# Front-to-back temperature difference in one-sided lamp heating

A wafer of thickness $h$ and thermal conductivity $\kappa$ absorbs the lamp flux $q$ at its front face and emits the same flux from each of its two faces. Its front face is then hotter than its back face by

$$\Delta T=\frac{qh}{2\kappa}$$

once the difference has settled. The emitted flux and the heating rate do not appear in this expression, so a ramping wafer and a held wafer that absorb the same $q$ have the same difference. The derivation follows the heat flux from one face to the other, and then shows how the difference settles after a change of lamp power.

## Premises and sign conventions

The depth $z$ runs from $z=0$ at the front face to $z=h$ at the back face. The premises are:

1. The temperature $T(z,t)$ depends on depth and time, and not on the position across the wafer. Heat therefore flows along $z$.
2. The conductivity $\kappa$ and the heat capacity per volume $C$ are constants.
3. The lamp flux $q$ is the absorbed power per area. All of it is absorbed at $z=0$.
4. Each face loses the same net flux $e$ by thermal radiation. "Net" means emission minus the thermal radiation absorbed from the chamber; the lamp flux is counted in $q$ alone.
5. No other heat enters or leaves the wafer.

The conducted flux is counted positive from front to back. Fourier's law gives

$$j(z,t)=-\kappa\,\frac{\partial T}{\partial z}.$$

The temperature difference is counted as front minus back:

$$\Delta T=T(0,t)-T(h,t).$$

For the first derivation the wafer is also taken to be quasi-steady: at the instant considered, every depth heats at the same rate $r=\partial T/\partial t$. A hold is the case $r=0$. A later section obtains the same difference without this sixth premise.

## Step 1: energy balance at each face

A face is a plane without volume, so it stores no heat. The power that reaches it equals the power that leaves it.

At the front, the absorbed flux $q$ splits into the radiated flux $e$ and the flux conducted into the wafer:

$$q=e+j(0)\quad\Rightarrow\quad j(0)=q-e.$$

At the back, the flux conducted to the face is radiated:

$$j(h)=e.$$

The sum of the two face values is

$$j(0)+j(h)=q.$$

The emitted flux has cancelled. It lowers the conducted flux at the front by the same amount by which it raises the conducted flux at the back.

## Step 2: energy balance inside the wafer

A thin layer between $z$ and $z+dz$ gains heat at the rate $j(z)-j(z+dz)$ per area. This heat raises the temperature of the layer, so

$$C\,\frac{\partial T}{\partial t}=-\frac{\partial j}{\partial z}.$$

With the common heating rate $r$, the left side is the constant $Cr$. Integration from the front face gives a flux that is linear in depth:

$$j(z)=q-e-Crz.$$

At $z=h$ this must equal $e$. Hence

$$Crh=q-2e,$$

which is the energy balance of the whole wafer: the absorbed flux less the two emitted fluxes heats the thickness $h$. Inserting $Cr=(q-2e)/h$ gives

$$j(z)=(q-e)-(q-2e)\frac{z}{h}.$$

## Step 3: from flux to temperature difference

Fourier's law is integrated through the wafer:

$$\Delta T=-\int_0^h\frac{\partial T}{\partial z}\,dz=\frac{1}{\kappa}\int_0^h j(z)\,dz.$$

The integral of the linear flux is

$$\int_0^h j(z)\,dz=(q-e)h-\frac{(q-2e)h}{2}=\frac{qh}{2}.$$

Therefore

$$\boxed{\Delta T=\frac{qh}{2\kappa}}$$

The factor one half is the mean of the two face fluxes divided by $q$. The following cases have the same absorbed flux and differ in the emitted flux.

| State | $e$ | $j(0)$ | $j(h)$ | Mean flux |
|---|---|---|---|---|
| Ramp up, no emission | $0$ | $q$ | $0$ | $q/2$ |
| Ramp up with emission | $q/4$ | $3q/4$ | $q/4$ | $q/2$ |
| Hold | $q/2$ | $q/2$ | $q/2$ | $q/2$ |
| Cooling with the lamp on | $q$ | $0$ | $q$ | $q/2$ |

## The temperature profile

Integrating the flux from the front face to depth $z$ gives the profile

$$T(z)=T(0)-\frac{1}{\kappa}\left[(q-e)z-\frac{(q-2e)z^2}{2h}\right].$$

In a hold, $q=2e$, the quadratic term vanishes and the profile is a straight line. In a ramp the profile is a parabola. The emitted flux thus changes the shape between the faces and leaves the difference between the faces unchanged.

The temperature relative to the front face, $T(z)-T(0)$, is plotted in units of $qh/\kappa$ against the relative depth $z/h$, for the four emitted fluxes of the table at the same $q$, $h$ and $\kappa$. The curves separate inside the wafer and meet again at the back face, where each has fallen by $qh/(2\kappa)$.

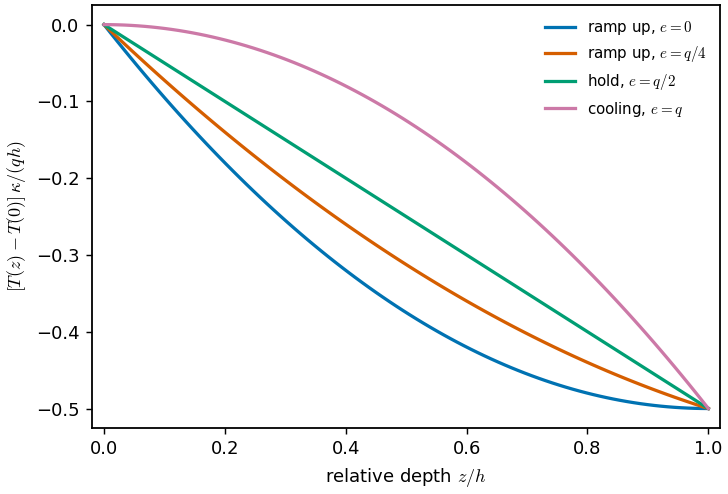

## Same flux and same temperature are different comparisons

The boxed result compares a ramp and a hold at the same absorbed flux. A comparison at the same emitted flux follows from the wafer balance $q=2e+Crh$:

$$\Delta T=\frac{eh}{\kappa}+\frac{Crh^2}{2\kappa}.$$

The first term is the difference in a hold. The second term is added when the wafer passes through the same emission state at the heating rate $r$. It is positive in a ramp up because the lamp must then supply the stored heat as well as the emitted heat. Both terms are contained in $qh/(2\kappa)$, so they must not be added to it.

## How the difference settles

During a ramp the emitted flux changes with time. The common heating rate can be dropped as a premise by comparing each depth with its mirror depth. Define

$$\theta(z,t)=T(z,t)-T(h-z,t).$$

At the front face $\theta(0,t)=\Delta T(t)$, and at mid-depth $\theta(h/2,t)=0$.

Fourier's law and the energy balance of a layer combine to the heat equation for $T$. The mirrored temperature $T(h-z,t)$ obeys the same equation, because two derivatives in $z$ restore the sign. Their difference therefore obeys

$$C\,\frac{\partial\theta}{\partial t}=\kappa\,\frac{\partial^2\theta}{\partial z^2}.$$

The chain rule gives the slope of $\theta$ at the front face:

$$-\kappa\left.\frac{\partial\theta}{\partial z}\right|_{0}=j(0,t)+j(h,t)=q.$$

The same sum appears at $z=h$. The emitted flux has dropped out of the equation and of both boundary conditions, even when $e$ varies with time. What remains is the premise that $e$ is equal on the two faces at each instant.

For constant $q$ the time-independent solution has the slope $-q/\kappa$ and vanishes at mid-depth:

$$\theta_{\rm s}(z)=\frac{q}{\kappa}\left(\frac h2-z\right).$$

Its value at $z=0$ is again $qh/(2\kappa)$.

Now let the lamp flux step from $q_1$ to $q_2$ at $t=0$, with $\theta$ settled at its $q_1$ value beforehand. The deviation $\varphi=\theta-\theta_{\rm s}$ from the new settled solution obeys the heat equation with zero slope at both faces. It starts from

$$\varphi(z,0)=\frac{q_1-q_2}{\kappa}\left(\frac h2-z\right).$$

The functions $\cos(n\pi z/h)$, with $n=0,1,2,\dots$, have zero slope at both faces and form a complete set for this problem. Inserting one of them into the heat equation gives the decay factor $\exp(-n^2t/\tau)$ with

$$\tau=\frac{Ch^2}{\pi^2\kappa}.$$

The coefficient $b_n$ of each cosine with $n\ge1$ is

$$b_n=\frac{2}{h}\int_0^h\varphi(z,0)\cos\frac{n\pi z}{h}\,dz=\frac{2(q_1-q_2)h}{\kappa\pi^2n^2}\left[1-(-1)^n\right].$$

It vanishes for even $n$ and equals $4(q_1-q_2)h/(\kappa\pi^2n^2)$ for odd $n$. The $n=0$ coefficient vanishes because $h/2-z$ has zero mean. At $z=0$ each cosine equals one, so

$$\Delta T(t)=\frac{h}{2\kappa}\left[q_2-(q_2-q_1)S(t)\right],$$

$$S(t)=\frac{8}{\pi^2}\sum_{n=1,3,5,\dots}\frac{e^{-n^2t/\tau}}{n^2}.$$

The sum of $1/n^2$ over odd $n$ is $\pi^2/8$, so $S(0)=1$ and the difference starts at its old value. Since $n^2\ge1$ in each exponent,

$$S(t)\le e^{-t/\tau}.$$

The difference therefore approaches $q_2h/(2\kappa)$ with the time constant $\tau$. Setting $q_1=0$ describes a lamp switched on over a wafer of uniform temperature. Setting $q_1>q_2$ describes the reduction of lamp power at the end of a ramp.

## Effect of unequal face emission

If the front emits $e_{\rm f}$ and the back emits $e_{\rm b}$, the face balances become $j(0)=q-e_{\rm f}$ and $j(h)=e_{\rm b}$. For a quasi-steady wafer the flux is still linear in depth, and its mean is half the sum of the face values:

$$\Delta T=\frac{h}{2\kappa}\left(q-e_{\rm f}+e_{\rm b}\right).$$

Consider opaque faces with the same constant total hemispherical emissivity $\varepsilon$, in surroundings that return no thermal radiation. The Stefan–Boltzmann law gives $e_{\rm f}=\varepsilon\sigma T_{\rm f}^4$ and $e_{\rm b}=\varepsilon\sigma T_{\rm b}^4$. Let $T_{\rm m}$ be the mean of the two face temperatures, so that $T_{\rm f}=T_{\rm m}+\Delta T/2$ and $T_{\rm b}=T_{\rm m}-\Delta T/2$. Expanding the fourth powers gives

$$T_{\rm f}^4-T_{\rm b}^4=4T_{\rm m}^3\,\Delta T+T_{\rm m}\,\Delta T^3.$$

Inserting this and collecting the terms in $\Delta T$ gives

$$\Delta T\left[1+\frac{h\varepsilon\sigma}{2\kappa}\left(4T_{\rm m}^3+T_{\rm m}\Delta T^2\right)\right]=\frac{qh}{2\kappa}.$$

The bracket exceeds one. At a given $q>0$, the equal-emission result is therefore an upper bound on the difference in this radiation model.

In a hold the conducted flux is the same at all depths and equals $e_{\rm b}$. The difference then solves

$$\Delta T=\frac{h\varepsilon\sigma}{\kappa}\left(T_{\rm m}-\frac{\Delta T}{2}\right)^4.$$

This equation tests the equal-emission result in the illustration below.

## Numerical illustration: a silicon wafer model held at 1050 °C

The model wafer has the thickness $h=$ 775 µm. Its conductivity at the hold temperature is assumed to be $\kappa=$ 25 W/(m K), its emissivity on both faces is assumed to be $\varepsilon=$ 0.7, and its heat capacity per volume is assumed to be $C=$ 2 J/(cm³ K). The surroundings return no thermal radiation. The results belong to this model.

**Temperature.** The hold temperature is taken as the mean of the two face temperatures. The absolute scale places 0 °C at 273.15 K, so $T_{\rm m}=$ 1323.15 K.

**Emitted flux.** With both faces assigned the emission at $T_{\rm m}$, each emits

$$e=\varepsilon\sigma T_{\rm m}^4,$$

which is 12.2 W/cm².

**Absorbed flux.** In a hold the absorbed flux balances the emission from both faces. Thus $q=2e$, or 24.3 W/cm².

**Temperature difference.** The boxed result gives

$$\Delta T=\frac{qh}{2\kappa}=\frac{\varepsilon\sigma T_{\rm m}^4h}{\kappa},$$

which is 3.77 K. The front face is at 1051.9 °C and the back face at 1048.1 °C.

**Settling time.** The time constant is $\tau=$ 4.87 ms. After a step of lamp flux, the bound $S(t)\le e^{-t/\tau}$ puts the remaining fraction of the change at or below 0.01 from 22.4 ms onward.

**Check with unequal emission.** Solving the hold equation with each face emitting at its own temperature gives 3.75 K. At the same mean temperature, the equal-emission result is larger by 0.57 percent. For the assumed parameters, the held wafer has a front-to-back difference of 3.8 K to two figures in the equal-emission model.